\section*{Density response of a discharge to small power modulation}

\textbf{Conventions.} $T$ is the electron temperature in energy units, $n$ the volume-averaged electron density, $P$ the absorbed power per unit volume. $F(T)$ is the energy that the electrons lose per electron and unit time, including the energy carried to the walls. $\nu(T)$ is the ionisation rate minus the loss rate, both per electron. A zero subscript marks the steady state. Dots are time derivatives.

\textbf{Premises.} The electrons are Maxwellian with one temperature. Gas density and gas temperature are fixed. $F$ and $\nu$ depend on $T$ alone and follow it without delay. $P(t)$ is prescribed.

\subsection*{Problem 1: balances and steady state}
Write the particle and energy balances. Find how $T_0$ and $n_0$ depend on the mean power $P_0$.

\textbf{Solution.} The thermal energy density of the electrons is $\tfrac32 nT$. Hence
\begin{equation}
\dot n = n\,\nu(T), \qquad
\frac{d}{dt}\left(\tfrac32 nT\right) = P - nF(T).
\end{equation}
In the steady state with $n_0>0$,
\begin{equation}
\nu(T_0)=0, \qquad n_0=\frac{P_0}{F(T_0)} .
\end{equation}
The first condition contains no power. On a given solution branch $T_0$ is therefore independent of $P_0$, and $n_0$ is proportional to $P_0$. Two neighbouring steady states on the same branch differ by $\delta n/n_0=\delta P/P_0$ and $\delta T=0$.

\subsection*{Problem 2: linear equations}
Linearise the balances in
\begin{equation}
x=\frac{\delta n}{n_0},\qquad y=\frac{\delta T}{T_0},\qquad p=\frac{\delta P}{P_0}.
\end{equation}

\textbf{Solution.} Three parameters, taken at $T_0$, determine the linear response of $x$ and $y$ to $p$:
\begin{equation}
w=\frac{F}{\tfrac32 T},\qquad g=\frac{d\nu}{d\ln T},\qquad \phi=\frac{d\ln F}{d\ln T}.
\end{equation}
Here $w$ and $g$ are rates, and $\phi$ is a pure number. Since $\nu(T_0)=0$, the particle balance gives to first order
\begin{equation}
\dot x = g\,y .
\end{equation}
In the energy balance the left side becomes $\tfrac32 n_0T_0(\dot x+\dot y)$. The right side becomes $P_0p-n_0F_0(x+\phi y)$. With $P_0=n_0F_0$, division by $\tfrac32 n_0T_0$ yields
\begin{equation}
\dot x+\dot y = w\,(p-x-\phi y).
\end{equation}
Inserting $\dot x=gy$,
\begin{equation}
\dot y = w\,p - w\,x-(g+\phi w)\,y .
\end{equation}
The term $-gy$ is dilution: a net gain of electrons spreads the thermal energy over more particles. The term $-wx$ is the feedback of density on temperature: at fixed power, more electrons receive less power each.

\subsection*{Problem 3: transfer function}
Find the density and temperature responses in the Laplace variable $s$, with zero initial deviations.

\textbf{Solution.} Let tildes denote Laplace transforms. The particle equation gives $\tilde y=s\tilde x/g$ for $g\neq0$. Put this into the temperature equation:
\begin{equation}
\left(s+g+\phi w\right)\frac{s}{g}\,\tilde x = w\tilde p-w\tilde x .
\end{equation}
Multiply by $g$ and collect $\tilde x$:
\begin{equation}
\frac{\tilde x}{\tilde p}=H(s)=\frac{gw}{D(s)},\qquad
D(s)=s^2+(g+\phi w)s+gw .
\end{equation}
The temperature follows from $\tilde y=s\tilde x/g$:
\begin{equation}
\frac{\tilde y}{\tilde p}=\frac{w\,s}{D(s)} .
\end{equation}
At $s=0$ the density ratio is 1 and the temperature ratio is 0, as between the neighbouring steady states of Problem 1.

\subsection*{Problem 4: no ringing}
Show that for $w>0$, $g>0$ and $\phi\ge1$ both poles are real and negative. Bound them by $g$ and $w$.

\textbf{Solution.} The discriminant of $D$ can be arranged as
\begin{equation}
(g+\phi w)^2-4gw=(g-w)^2+(\phi-1)\,w\,\bigl[2g+(\phi+1)w\bigr].
\end{equation}
Both terms on the right are non-negative, so the poles are real. Write them as $-a$ and $-b$ with $a\ge b$. Then
\begin{equation}
a+b=g+\phi w,\qquad ab=gw .
\end{equation}
Sum and product are positive, hence $a$ and $b$ are positive. Free deviations decay without oscillation. The discriminant vanishes when $\phi=1$ and $g=w$, and in no other case within the stated range. That case is critically damped; every other one is overdamped.

For the bounds, evaluate $D$ at two points:
\begin{equation}
D(-g)=gw(1-\phi)\le0,\qquad D(-w)=w^2(1-\phi)\le0 .
\end{equation}
The parabola opens upward, so $-g$ and $-w$ lie between the poles or on them:
\begin{equation}
b\le\min(g,w),\qquad a\ge\max(g,w).
\end{equation}
Since $b=gw/a$ and $a<g+\phi w$, there is also a lower bound:
\begin{equation}
b>\frac{gw}{g+\phi w}.
\end{equation}
The slow rate of the coupled system does not exceed either of the rates $g$ and $w$.

\subsection*{Problem 5: the threshold in $\phi$}
Keep $g,w>0$, but let $0<\phi<1$. For which $r=g/w$ does the density ring?

\textbf{Solution.} Complex poles require $(r+\phi)^2<4r$. Both $r+\phi$ and $r$ are positive, so the square root may be taken:
\begin{equation}
r+\phi<2\sqrt r
\quad\Longleftrightarrow\quad
(\sqrt r-1)^2<1-\phi .
\end{equation}
Ringing therefore occurs in the window
\begin{equation}
\left(1-\sqrt{1-\phi}\right)^2<\frac gw<\left(1+\sqrt{1-\phi}\right)^2 .
\end{equation}
The window closes at $\phi=1$. Thus $\phi\ge1$ is the weakest condition on $\phi$ alone that excludes ringing for every positive $g/w$.

Example: $\phi=\tfrac12$ and $g=\tfrac32w$ give
\begin{equation}
\frac{s}{w}=-1\pm\frac{i}{\sqrt2},
\end{equation}
a damped oscillation. A positive $g$ by itself does not prevent ringing.

\subsection*{Problem 6: step and sinusoid}
Let $g>0$, $\phi\ge1$ and $a>b$. Find the response to (i) a step $p=p_0>0$ at $t=0$ and (ii) a steady modulation $p=p_0\cos\omega t$ with $p_0,\omega>0$.

\textbf{Solution.} (i) With $gw=ab$, partial fractions of $H$ give the impulse response
\begin{equation}
h(t)=\frac{ab}{a-b}\left(e^{-bt}-e^{-at}\right).
\end{equation}
Its integral from 0 to $t$ is the step response:
\begin{equation}
\frac{x(t)}{p_0}=1-\frac{a\,e^{-bt}-b\,e^{-at}}{a-b}.
\end{equation}
Since $h>0$ for $t>0$, the density rises monotonically to its new value and does not overshoot. The temperature follows from $y=\dot x/g$:
\begin{equation}
\frac{y(t)}{p_0}=\frac{w}{a-b}\left(e^{-bt}-e^{-at}\right).
\end{equation}
It rises from zero, passes one maximum and returns to zero from above. Setting $\dot y=0$ gives $b\,e^{-bt}=a\,e^{-at}$, hence
\begin{equation}
t_*=\frac{\ln(a/b)}{a-b},\qquad
\frac{y(t_*)}{p_0}=\frac wa\,e^{-bt_*}.
\end{equation}

(ii) After the transients have decayed, $x=p_0|H|\cos(\omega t-\theta)$. Put $s=i\omega$ into $H=ab/[(s+a)(s+b)]$:
\begin{equation}
|H|=\frac{ab}{\sqrt{(\omega^2+a^2)(\omega^2+b^2)}},\qquad
\theta=\arctan\frac{\omega}{a}+\arctan\frac{\omega}{b}.
\end{equation}
$|H|$ falls monotonically with $\omega$ from 1, so there is no resonance. The relative density amplitude is smaller than the relative power amplitude at every $\omega>0$. From $\tilde y=s\tilde x/g$, the temperature amplitude is $p_0\,\omega|H|/g$.

\subsection*{Problem 7: signs from the loss channels}
Take a discharge with three processes. Ionisation has the rate $\nu_i=A_ie^{-E_i/T}$ and costs $E_i$ per event. Excitation has the rate $\nu_x=A_xe^{-E_x/T}$ and costs $E_x$. Wall loss has the rate $\nu_w=u/d$, where $u=\sqrt{T/M}$ is the Bohm speed for ion mass $M$ and $d$ is a constant effective length. Each lost electron--ion pair costs the electrons $\kappa T$. The quantities $A_i$, $A_x$ and $\kappa$ are positive constants. Find $g$ and $\phi$, and give conditions for $g>0$ and $\phi\ge1$.

\textbf{Solution.} The logarithmic derivatives of the rates are
\begin{equation}
\frac{d\ln\nu_i}{d\ln T}=\frac{E_i}{T},\qquad
\frac{d\ln\nu_x}{d\ln T}=\frac{E_x}{T},\qquad
\frac{d\ln\nu_w}{d\ln T}=\frac12 .
\end{equation}
With $\nu=\nu_i-\nu_w$ and $\nu_i=\nu_w$ in the steady state,
\begin{equation}
g=\nu_w\left(\frac{E_i}{T}-\frac12\right),
\end{equation}
which is positive for $T<2E_i$. In that range $\ln(\nu_i/\nu_w)$ increases with $T$, so it contains at most one steady temperature.

The energy loss is a sum of three parts:
\begin{equation}
F=F_i+F_x+F_w=\nu_iE_i+\nu_xE_x+\nu_w\kappa T .
\end{equation}
Differentiation of the sum gives a weighted mean of the exponents:
\begin{equation}
\phi=\frac{F_i\,(E_i/T)+F_x\,(E_x/T)+\tfrac32F_w}{F}.
\end{equation}
The wall exponent is $\tfrac32$ because $F_w\propto T^{3/2}$. If $T\le E_i$ and $T\le E_x$, each exponent is at least 1, and so is their mean. Under these two conditions the density cannot ring, whatever the values of $A_i$, $A_x$, $\kappa$, $d$ and $M$ that give such a steady state.

\subsection*{Problem 8: modulated power in a model etch reactor}
A model inductive etch reactor runs on one electropositive process gas and obeys Problem 7. Its parameters are assumed:
\begin{itemize}
\item ionisation: $A_i=$ 12000 ms$^{-1}$, $E_i=$ 16 eV;
\item excitation: $A_x=$ 5000 ms$^{-1}$, $E_x=$ 12 eV;
\item walls: $M=$ 40 amu, $d=$ 8 cm, $\kappa=$ 7.
\end{itemize}
The absorbed power is modulated sinusoidally at 10 kHz with an amplitude of 5\,\% of its mean. Find the density modulation. Then find the response to a lasting power step of the same relative size.

\textbf{Solution.} \emph{Steady state.} The temperature solves
\begin{equation}
A_i\,e^{-E_i/T_0}=\frac1d\sqrt{\frac{T_0}{M}} .
\end{equation}
The root is $T_0=$ 2.70 eV, with a wall-loss rate $\nu_w=$ 31.9 ms$^{-1}$. It lies below $E_x$ and $E_i$, so the conditions of Problem 7 hold.

\emph{Parameters.} The formulas of Problems 2 and 7 give
\begin{itemize}
\item $g=$ 173.2 ms$^{-1}$,
\item $w=$ 448.4 ms$^{-1}$,
\item $\phi=$ 3.89.
\end{itemize}
Here $g>0$ and $\phi>1$, so the response is overdamped.

\emph{Poles.} From the sum and product in Problem 4,
\begin{equation}
a=\frac{g+\phi w+\sqrt{(g+\phi w)^2-4gw}}{2},\qquad b=\frac{gw}{a}.
\end{equation}
The fast rate is $a=$ 1874 ms$^{-1}$ and the slow rate is $b=$ 41.4 ms$^{-1}$. The slow rate lies below both $g$ and $w$, the fast one above both.

\emph{Sinusoidal modulation.} The angular frequency is $\omega=$ 62.8 ms$^{-1}$. Problem 6 gives $|H|=$ 0.550. The density is modulated with an amplitude of 2.75\,\% of its mean and lags the power by 58.5 degrees. The temperature amplitude is 0.998\,\% of $T_0$.

\emph{Power step.} At 0.02 ms after the step the density has covered 55.3\,\% of its final change. The temperature peaks 2.08 $\mu$s after the step, at 1.10\,\% above $T_0$, and then returns to $T_0$. The density approaches its new value from below, with a final relative change of 5\,\%.

The plot below shows both responses to the 5\,\% power step on a logarithmic time axis, with the reactor parameters held at the values listed above. The temperature passes its maximum while the density has hardly changed. The density then rises to its final value without overshoot as the temperature returns to $T_0$.

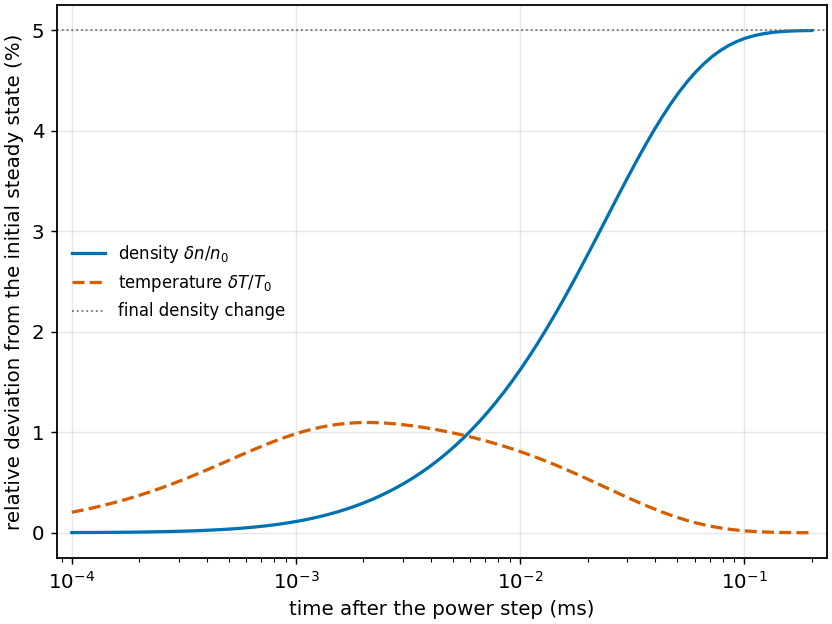

\emph{Result.} For the model reactor, and for any discharge that satisfies the premises with $g>0$ and $\phi\ge1$,
\begin{equation}
\frac{\delta\tilde n}{n_0}=\frac{gw}{s^2+(g+\phi w)s+gw}\,\frac{\delta\tilde P}{P_0}
\end{equation}
has two real negative poles, and the density follows a small power step without ringing or overshoot.